\section*{How stress and pressure shift the Curie temperature of a cubic ferroelectric}

A mechanical stress changes the stiffness with which a crystal resists polarisation, and so it moves the temperature at which that stiffness vanishes. The derivation below gives this shift for uniaxial stress and for hydrostatic pressure, checks it against the Clausius--Clapeyron relation, and applies it to a low-temperature model of SrTiO$_3$.

\subsection*{1. Premises and sign conventions}

The crystal is uniform, and its unpolarised, unstressed state is cubic, with mirror planes normal to the cube axes 1, 2, 3 and symmetry under exchange of any two of these axes. The normal stresses $\sigma_1,\sigma_2,\sigma_3$ along these axes are prescribed, and shear stresses are zero. Tension is positive, so a hydrostatic pressure $p$ means $\sigma_1=\sigma_2=\sigma_3=-p$. The normal strains are $x_i$, the polarisation components $P_i$, and the components of the electric field inside the crystal $E_i$. Energies and entropies are taken per unit reference volume.

With internal energy $U$ and entropy $S$, the work terms are
\begin{equation}
dU=T\,dS+\sum_i\sigma_i\,dx_i+\sum_iE_i\,dP_i .
\end{equation}
Since temperature and stress are the controlled quantities, we use $G=U-TS-\sum_i\sigma_ix_i$. Its differential is
\begin{equation}
dG=-S\,dT-\sum_i x_i\,d\sigma_i+\sum_iE_i\,dP_i ,
\label{eq:dG}
\end{equation}
which gives
\begin{equation}
S=-\frac{\partial G}{\partial T},\qquad
x_i=-\frac{\partial G}{\partial\sigma_i},\qquad
E_i=\frac{\partial G}{\partial P_i}.
\label{eq:derivs}
\end{equation}

\subsection*{2. The energy with electrostrictive coupling}

We expand $G$ in powers of $P_i$ and keep the coupling that is linear in stress and quadratic in polarisation. A mirror operation $P_1\to-P_1$ leaves the normal stresses unchanged, so products such as $P_1P_2$ cannot appear in the quadratic terms. The symmetry under exchange of any two cube axes leaves two independent coupling coefficients: $Q_{11}$ for stress along the polarisation and $Q_{12}$ for stress across it. Hence
\begin{equation}
\begin{aligned}
G={}&G_0(T,\sigma)+\tfrac12 a(T)\,(P_1^2+P_2^2+P_3^2)+F(P)\\
&-Q_{11}(\sigma_1P_1^2+\sigma_2P_2^2+\sigma_3P_3^2)\\
&-Q_{12}\left[\sigma_1(P_2^2+P_3^2)+\sigma_2(P_3^2+P_1^2)+\sigma_3(P_1^2+P_2^2)\right].
\end{aligned}
\label{eq:G}
\end{equation}
Here $G_0$ holds the elastic and thermal energy without polarisation, and $F$ holds the terms of fourth and higher order in $P$. The coefficients in $F$, as well as $Q_{11}$ and $Q_{12}$, are taken as independent of temperature and stress.

The meaning of the $Q$ coefficients follows from Eq.~(\ref{eq:derivs}):
\begin{equation}
x_1=-\frac{\partial G_0}{\partial\sigma_1}+Q_{11}P_1^2+Q_{12}(P_2^2+P_3^2),
\end{equation}
and likewise for the other axes. Adding the three strains gives the volume strain caused by polarisation,
\begin{equation}
\Delta v=Q_h P^2,\qquad Q_h=Q_{11}+2Q_{12},
\label{eq:vol}
\end{equation}
where $P^2=P_1^2+P_2^2+P_3^2$.

The coefficient $a(T)$ is fixed by the Curie--Weiss law, taken as a premise for zero stress:
\begin{equation}
\chi=\frac{C}{T-T_0}\quad(T>T_0),\qquad
a(T)=\frac{1}{\varepsilon_0\chi}=\frac{T-T_0}{\varepsilon_0C}.
\label{eq:CW}
\end{equation}
The susceptibility is defined by $\varepsilon_0\chi=\partial P/\partial E$ at $P=0$, the relative permittivity is $1+\chi$, and $C$ is the Curie constant in kelvin.

\subsection*{3. The shift under stress}

Differentiate Eq.~(\ref{eq:G}) twice and set $P=0$. The terms in $F$ drop out because they are at least of fourth order. The mixed derivatives vanish, and the stiffness of component $i$ is
\begin{equation}
a_i=\frac{1}{\varepsilon_0\chi_i}
=\frac{T-T_0}{\varepsilon_0C}
-2\left(Q_{11}\sigma_i+Q_{12}\sum_{j\ne i}\sigma_j\right).
\label{eq:stiff}
\end{equation}
The factor 2 comes from differentiating $P_i^2$ twice. Multiplication by $\varepsilon_0$ brings this back to Curie--Weiss form,
\begin{equation}
\frac1{\chi_i}=\frac{T-T_0-\Delta T_i}{C},\qquad
\Delta T_i=2\varepsilon_0C\left(Q_{11}\sigma_i+Q_{12}\sum_{j\ne i}\sigma_j\right).
\label{eq:shift}
\end{equation}
The Curie constant is unchanged, while the Curie--Weiss temperature of component $i$ becomes $T_0+\Delta T_i$.

\paragraph{Uniaxial stress.} With $\sigma_3$ alone,
\begin{equation}
\Delta T_3=2\varepsilon_0CQ_{11}\sigma_3,\qquad
\Delta T_1=\Delta T_2=2\varepsilon_0CQ_{12}\sigma_3 .
\label{eq:uni}
\end{equation}
If $Q_{11}>0$ and $Q_{12}<0$, tension favours polarisation along the stress axis and compression favours polarisation across it.

\paragraph{Hydrostatic pressure.} With all three stresses equal to $-p$, each component has the same shift, so
\begin{equation}
\frac{dT_0}{dp}=-2\varepsilon_0CQ_h,\qquad
\frac1\chi=\frac{T-T_0(0)}{C}+2\varepsilon_0Q_hp .
\label{eq:hyd}
\end{equation}
At fixed temperature the inverse susceptibility of the unpolarised state is therefore linear in pressure.

\subsection*{4. From vanishing stiffness to the transition}

Suppose first that $F(P)>0$ for every $P\ne0$. At zero field the energy relative to the unpolarised state is
\begin{equation}
G-G_0=\tfrac12\sum_i a_iP_i^2+F(P).
\end{equation}
If no $a_i$ is negative, this is positive for every $P\ne0$, and the unpolarised state has the lowest energy. If one $a_i$ is negative, a small $P_i$ lowers the energy, because $F$ starts at fourth order. On cooling, the transition therefore occurs when the first $a_i$ reaches zero. Under the Curie--Weiss premise this gives
\begin{equation}
T_c=T_0+\max_i\Delta T_i ,
\end{equation}
provided that this temperature is positive.

Now consider a first-order transition under hydrostatic pressure. Let the polarised state lie along a cube axis, with $F=\frac14bP^4+\frac16cP^6$ on that axis, $b<0$ and $c>0$. Write $a_p$ for the common stiffness under pressure. Coexistence requires equal energies and zero field:
\begin{equation}
\tfrac12a_p+\tfrac14bP^2+\tfrac16cP^4=0,\qquad
a_p+bP^2+cP^4=0 .
\end{equation}
Subtracting twice the first equation from the second leaves $\frac12bP^2+\frac23cP^4=0$. Hence
\begin{equation}
P_s^2=-\frac{3b}{4c},\qquad a_p=\frac{3b^2}{16c},\qquad
T_c(p)=T_0(p)+\frac{3\varepsilon_0Cb^2}{16c}.
\label{eq:first}
\end{equation}
The last term does not depend on pressure, so $dT_c/dp=dT_0/dp$.

\subsection*{5. Check by Clausius--Clapeyron}

Let $\Delta$ denote the polarised phase minus the unpolarised phase. Along the coexistence line $\Delta G=0$. Each phase is stationary with respect to $P$ at zero field, so a change of $P$ along the line adds nothing to first order. Since $\sigma_i=-p$, we have $\partial G/\partial p=\sum_ix_i$, and therefore
\begin{equation}
-\Delta S\,dT_c+\Delta v\,dp=0
\quad\Longrightarrow\quad
\frac{dT_c}{dp}=\frac{\Delta v}{\Delta S}.
\end{equation}
Equation~(\ref{eq:vol}) gives $\Delta v=Q_hP_s^2$. Because $b$ and $c$ are constant, the entropy difference comes from $a(T)$ alone:
\begin{equation}
\Delta S=-\frac{P_s^2}{2\varepsilon_0C},\qquad
\frac{dT_c}{dp}=\frac{Q_hP_s^2}{-P_s^2/(2\varepsilon_0C)}=-2\varepsilon_0CQ_h .
\end{equation}
This agrees with Eq.~(\ref{eq:hyd}) in sign and factor.

\subsection*{6. Extension to low temperature}

For the low-temperature model, the thermal part of the stiffness is taken as proportional to the mean energy of a harmonic oscillator of angular frequency $\omega$. The classical mean energy $k_BT$ is replaced by the quantum one, which means replacing $T$ in $a(T)$ by
\begin{equation}
\Theta(T)=\frac{\hbar\omega}{k_B}\left(\frac12+\frac1{e^{\hbar\omega/k_BT}-1}\right)
=\theta\coth\frac{\theta}{T},\qquad
\theta=\frac{\hbar\omega}{2k_B}.
\label{eq:theta}
\end{equation}
For $\theta/T\to0$ the ratio $\Theta/T$ tends to 1, which recovers the classical form. For $T\to0$, $\Theta$ tends to $\theta$. Between these limits it rises steadily, since
\begin{equation}
\frac{d\Theta}{dT}=\frac{(\theta/T)^2}{\sinh^2(\theta/T)}>0 .
\end{equation}

The stress term in Eq.~(\ref{eq:stiff}) is untouched, so $\Delta T_i$ keeps its form. It now shifts the parameter $T_0$, and the stiffness vanishes when $\Theta(T)=T_0+\Delta T_i$. A solution at $T>0$ exists if and only if $T_0+\Delta T_i>\theta$, and it is
\begin{equation}
T_{c,i}=\frac{\theta}{\operatorname{artanh}\left[\theta/(T_0+\Delta T_i)\right]} .
\label{eq:Tc}
\end{equation}
With $F>0$, the largest such temperature is the Curie temperature. If no component has a solution, the crystal stays unpolarised down to zero temperature.

\subsection*{7. Illustration: SrTiO$_3$ under uniaxial stress}

The model crystal remains cubic when unstressed, has $F>0$, and has no order parameter besides the polarisation. Its assumed parameters are $\theta=40$ K, $T_0=35$ K, $Q_{11}=0.05$ m$^4$/C$^2$ and $Q_{12}=-0.015$ m$^4$/C$^2$. Because $T_0<\theta$, the unstressed model has no ferroelectric transition.

The Curie constant is set by the compiled room-temperature static dielectric constant of SrTiO$_3$, $\varepsilon_r=310$ (listed by Jiawang Hong, 2013). Room temperature is assumed to be $T_r=300$ K. At zero stress,
\begin{equation}
C=(\varepsilon_r-1)\left[\Theta(T_r)-T_0\right],
\end{equation}
which gives $C=82.4$ kK. Equation~(\ref{eq:uni}) then yields shifts of $T_0$ per unit tensile stress of $73.0$ K/GPa for $P_3$ and $-21.9$ K/GPa for $P_1$ and $P_2$.

Apply a stress of magnitude 0.3 GPa along axis 3, first as tension and then as compression. The shifted parameters and the resulting Curie temperatures are:

\begin{center}
\begin{tabular}{lcccc}
Stress & $T_0+\Delta T_3$ (K) & $T_0+\Delta T_1$ (K) & Unstable component & $T_c$ (K)\\
\hline
Tension & 56.9 & 28.4 & $P_3$ & 45.8\\
Compression & 13.1 & 41.6 & $P_1,P_2$ & 20.2
\end{tabular}
\end{center}

In each row, the entry above $\theta$ identifies the unstable component, and Eq.~(\ref{eq:Tc}) gives its transition temperature. Setting $T_0+\Delta T_i=\theta$ gives the threshold stresses
\begin{equation}
\sigma_{\text{tension}}=\frac{\theta-T_0}{2\varepsilon_0CQ_{11}},\qquad
|\sigma_{\text{compression}}|=\frac{\theta-T_0}{2\varepsilon_0C|Q_{12}|},
\end{equation}
equal to 68.5 MPa and 228 MPa. In this model, either sign of uniaxial stress induces ferroelectricity once its threshold is exceeded: tension orders the polarisation along the stress axis, and compression orders it in the plane across that axis.

The plot below shows the stress $\sigma_3$ at which the stiffness vanishes at each temperature, with tension positive and with $\theta=40$ K, $T_0=35$ K, $C$ and the $Q$ coefficients held at the values above. The crystal is unpolarised between the two curves, $P_3$ orders above the upper one, and $P_1,P_2$ order below the lower one. Towards low temperature the curves level off at the two threshold stresses, and the horizontal lines at $\pm0.3$ GPa meet them at the Curie temperatures of the table, 45.8 K and 20.2 K.

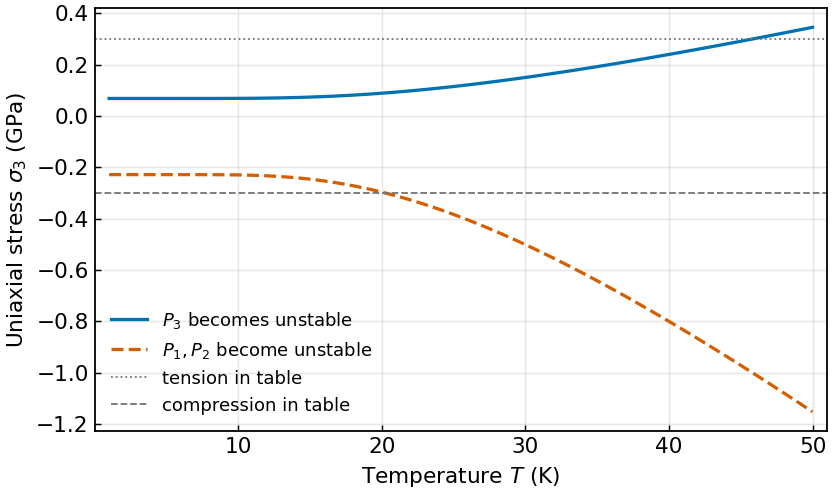

